Response of a trimethylaluminium pulse to changes of pressure, temperature, mass and site density

Question

A model hydroxylated SiO₂ surface receives a rectangular pulse of trimethylaluminium, Al(CH₃)₃. The reference conditions are partial pressure p₁ = 1 Pa, temperature T₁ = 450 K, pulse length tₚ = 0.1 s and molecular mass m₁ = 72.09 amu. The site density N₁ = 4 nm⁻² and the initial sticking probability s₀ = 0.005 are assumed parameters, so all results belong to the model. Its premises are:

• The precursor is an ideal gas of single molecules. Those moving towards the surface have a Maxwell distribution at the stated pressure and temperature, and the supply keeps the gas from being depleted. Gas and surface share one temperature.
• Each site binds one molecule by the model reaction ≡Si–OH + Al(CH₃)₃ → ≡Si–O–Al(CH₃)₂ + CH₄. The methane leaves, and the bound aluminium does not desorb.
• A molecule striking the surface sticks with probability s₀(1 − θ), where θ is the occupied fraction of the sites. Initially θ = 0.
• s₀ keeps its value unless a change to it is stated.

Predict the sign and size of the change in final coverage, first by reasoning and then by calculation. Each change starts from the reference conditions.

(a) The pressure is doubled.
(b) The temperature is raised to T′ = 550 K at fixed pressure.
(c) The temperature is raised to T′ at fixed gas number density.
(d) The temperature is raised to T′ at fixed pressure, with s₀ ∝ exp(−E/kT), an assumed barrier E = 0.1 eV and s₀ unchanged at T₁.
(e) The precursor is replaced by Al(CD₃)₃, of mass m′ = 81.14 amu.
(f) The site density is halved. Find also the change in the uptake Γ = Nθ, the number of bound molecules per unit area.
(g) The pressure rises linearly from zero to 2p₁ during the same pulse length.

Solution

Flux and coverage

Let k be the Boltzmann constant and v the velocity component towards the surface. Its normalised distribution is f(v) = √(m/2πkT) exp(−mv²/2kT). At number density n, molecules with velocities between v and v + dv arrive at the rate n v f(v) dv per unit area. Integrating over v > 0 and using n = p/kT gives the Hertz–Knudsen flux:

J = n ∫₀^∞ v f(v) dv = n √(kT/2πm) = p/√(2πmkT).   (1)

The balance of occupied sites is

N dθ/dt = s₀J(1 − θ).   (2)

Separating variables and integrating from θ = 0 gives −ln(1 − θ) = (s₀/N) ∫ J dt. At constant pressure this is the Langmuir exposure law:

θ = 1 − exp(−x),   x = s₀Jt/N = s₀pt/[N√(2πmkT)].   (3)

A target coverage θ* is reached after the time

t* = (N/s₀J) ln[1/(1 − θ*)].   (4)

The reference flux is J = 1.46 × 10¹⁸ cm⁻² s⁻¹. At the end of the pulse x₁ = 1.83, θ₁ = 0.839 and Γ₁ = 3.36 nm⁻². The target θ* = 0.99 requires t* = 0.252 s.

The response rule

Each change multiplies x by a factor r. By (3), the new coverage θ′ obeys

1 − θ′ = (1 − θ₁)^r.   (5)

Thus Δθ = θ′ − θ₁ has the sign of r − 1, and at constant pressure t* is divided by r. Since dθ/d(ln x) = x exp(−x), the response to first order in ln r is

Δθ ≈ G ln r,   G = x₁ exp(−x₁) = 0.294.   (6)

(a) Doubled pressure

Reasoning. Twice as many molecules arrive, so the pulse acts like two reference pulses in succession. The second fills the fraction θ₁ of the sites left free by the first. The coverage therefore rises by θ₁(1 − θ₁), which is less than a doubling.

Calculation. With r = 2, the free fraction is squared and falls from 0.161 to 0.0258. The coverage becomes 0.974.

(b) Higher temperature at fixed pressure

Reasoning. The molecules move faster, in proportion to √T, but their density falls as 1/T. The flux goes as 1/√T, so the coverage falls. Equation (6) estimates the loss as (G/2) ln(T′/T₁) = 0.0295.

Calculation. Here r = √(T₁/T′) = 0.905, and (5) gives θ′ = 0.809, a loss of 0.0306. Lengthening the pulse by the factor 1/r = 1.11 restores θ₁.

(c) Higher temperature at fixed density

Reasoning. The speeds increase as in (b), but the gas is not thinned. The flux goes as √T, so the coverage rises. The first-order estimate has the same size as in (b) and the opposite sign.

Calculation. The pressure rises to p₁T′/T₁ = 1.22 Pa. Then r = √(T′/T₁) = 1.11 and θ′ = 0.868, a gain of 0.0282.

(d) Higher temperature with activated sticking

Reasoning. Fewer molecules arrive, but a larger share of them reacts. At fixed pressure x ∝ exp(−E/kT)/√T, so

d(ln x)/d(ln T) = E/kT − 1/2.   (7)

This slope falls from 2.08 at T₁ to 1.61 at T′. It stays above the slope 1/2 of case (c) throughout the interval, so the coverage rises, and by more than in (c).

Calculation. The factor is

r = √(T₁/T′) exp[(E/k)(1/T₁ − 1/T′)] = 1.45.   (8)

The initial sticking probability becomes 0.00799, and θ′ = 0.929. Setting r = 1 in (8) gives the barrier at which the two effects cancel:

E* = kT₁T′ ln(T′/T₁)/[2(T′ − T₁)] = 21.4 meV.

For a barrier below E*, this heating lowers the coverage. For a barrier above E*, it raises the coverage.

Heating lowers the final coverage in case (b), raises it by a similar amount in case (c), and raises it more strongly in case (d), where E = 0.1 eV. The figure shows the three cases against temperature up to T′ = 550 K, with the pulse length, molecular mass and site density at their reference values. The curves cross at T₁ = 450 K, where each gives θ₁ = 0.839, and their order is reversed on cooling.

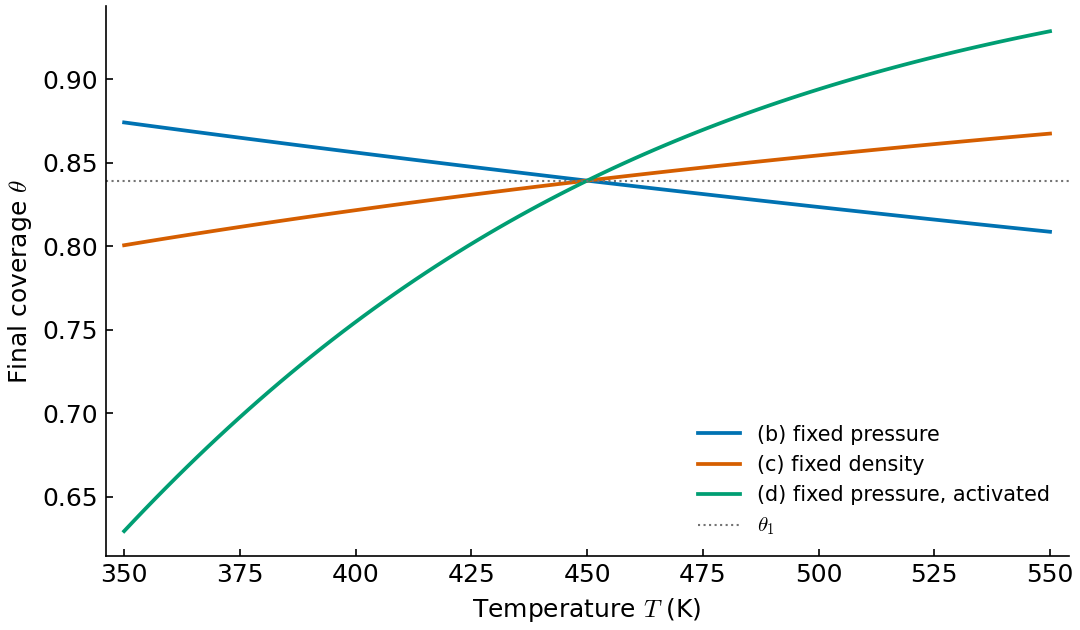

(e) Heavier molecule

Reasoning. At fixed p and T the density is unchanged, while the speeds go as 1/√m. The flux and the coverage fall. Equation (6) estimates the loss as (G/2) ln(m′/m₁) = 0.0174.

Calculation. With r = √(m₁/m′) = 0.943, the coverage is 0.822, a loss of 0.0178.

(f) Halved site density

Reasoning. At fixed s₀ the initial capture rate per unit area, s₀J, is unchanged and is shared among half as many sites. The coverage rises as in (a). The surface is also blocked sooner and turns more molecules away, so the uptake falls. Differentiating Γ = N[1 − exp(−x)] with x ∝ 1/N confirms the sign:

∂Γ/∂N = 1 − (1 + x) exp(−x) > 0,

because exp(x) > 1 + x for x > 0.

Calculation. With r = 2, the coverage is 0.974, and

Γ′/Γ₁ = [1 − exp(−2x₁)]/(2[1 − exp(−x₁)]) = [1 + exp(−x₁)]/2 = 0.580.

The uptake falls to 1.95 nm⁻². If s₀ is instead halved together with N, which keeps the capture area per site s₀/N fixed, then r = 1. In that case the coverage is unchanged and the uptake is halved.

(g) Pressure ramp

Reasoning. At fixed temperature, the integral of (2) depends on the pressure history through the exposure ∫ p dt. The ramp and the rectangle both have the exposure p₁tₚ, so the final coverage is unchanged.

Calculation. For p = 2p₁t/tₚ, integration gives x(t) = x₁(t/tₚ)². At mid-pulse the coverage is 0.367, against 0.599 for the rectangle. At t = tₚ both pulses give x₁, so r = 1.

Results

The last column is the time needed to reach θ* at constant pressure.

Case | r | Final θ | Δθ | t* (s)
Reference | 1 | 0.839 | 0 | 0.252
(a) | 2 | 0.974 | +0.135 | 0.126
(b) | 0.905 | 0.809 | −0.031 | 0.278
(c) | 1.11 | 0.868 | +0.028 | 0.228
(d) | 1.45 | 0.929 | +0.090 | 0.174
(e) | 0.943 | 0.822 | −0.018 | 0.267
(f), fixed s₀ | 2 | 0.974 | +0.135 | 0.126
(g) | 1 | 0.839 | 0 | not applicable

For a long pulse, (3) gives θ → 1 and Γ → N. Changes (a) to (e) therefore alter how fast saturation is approached and leave the saturated uptake at N₁, whereas change (f) halves the saturated uptake.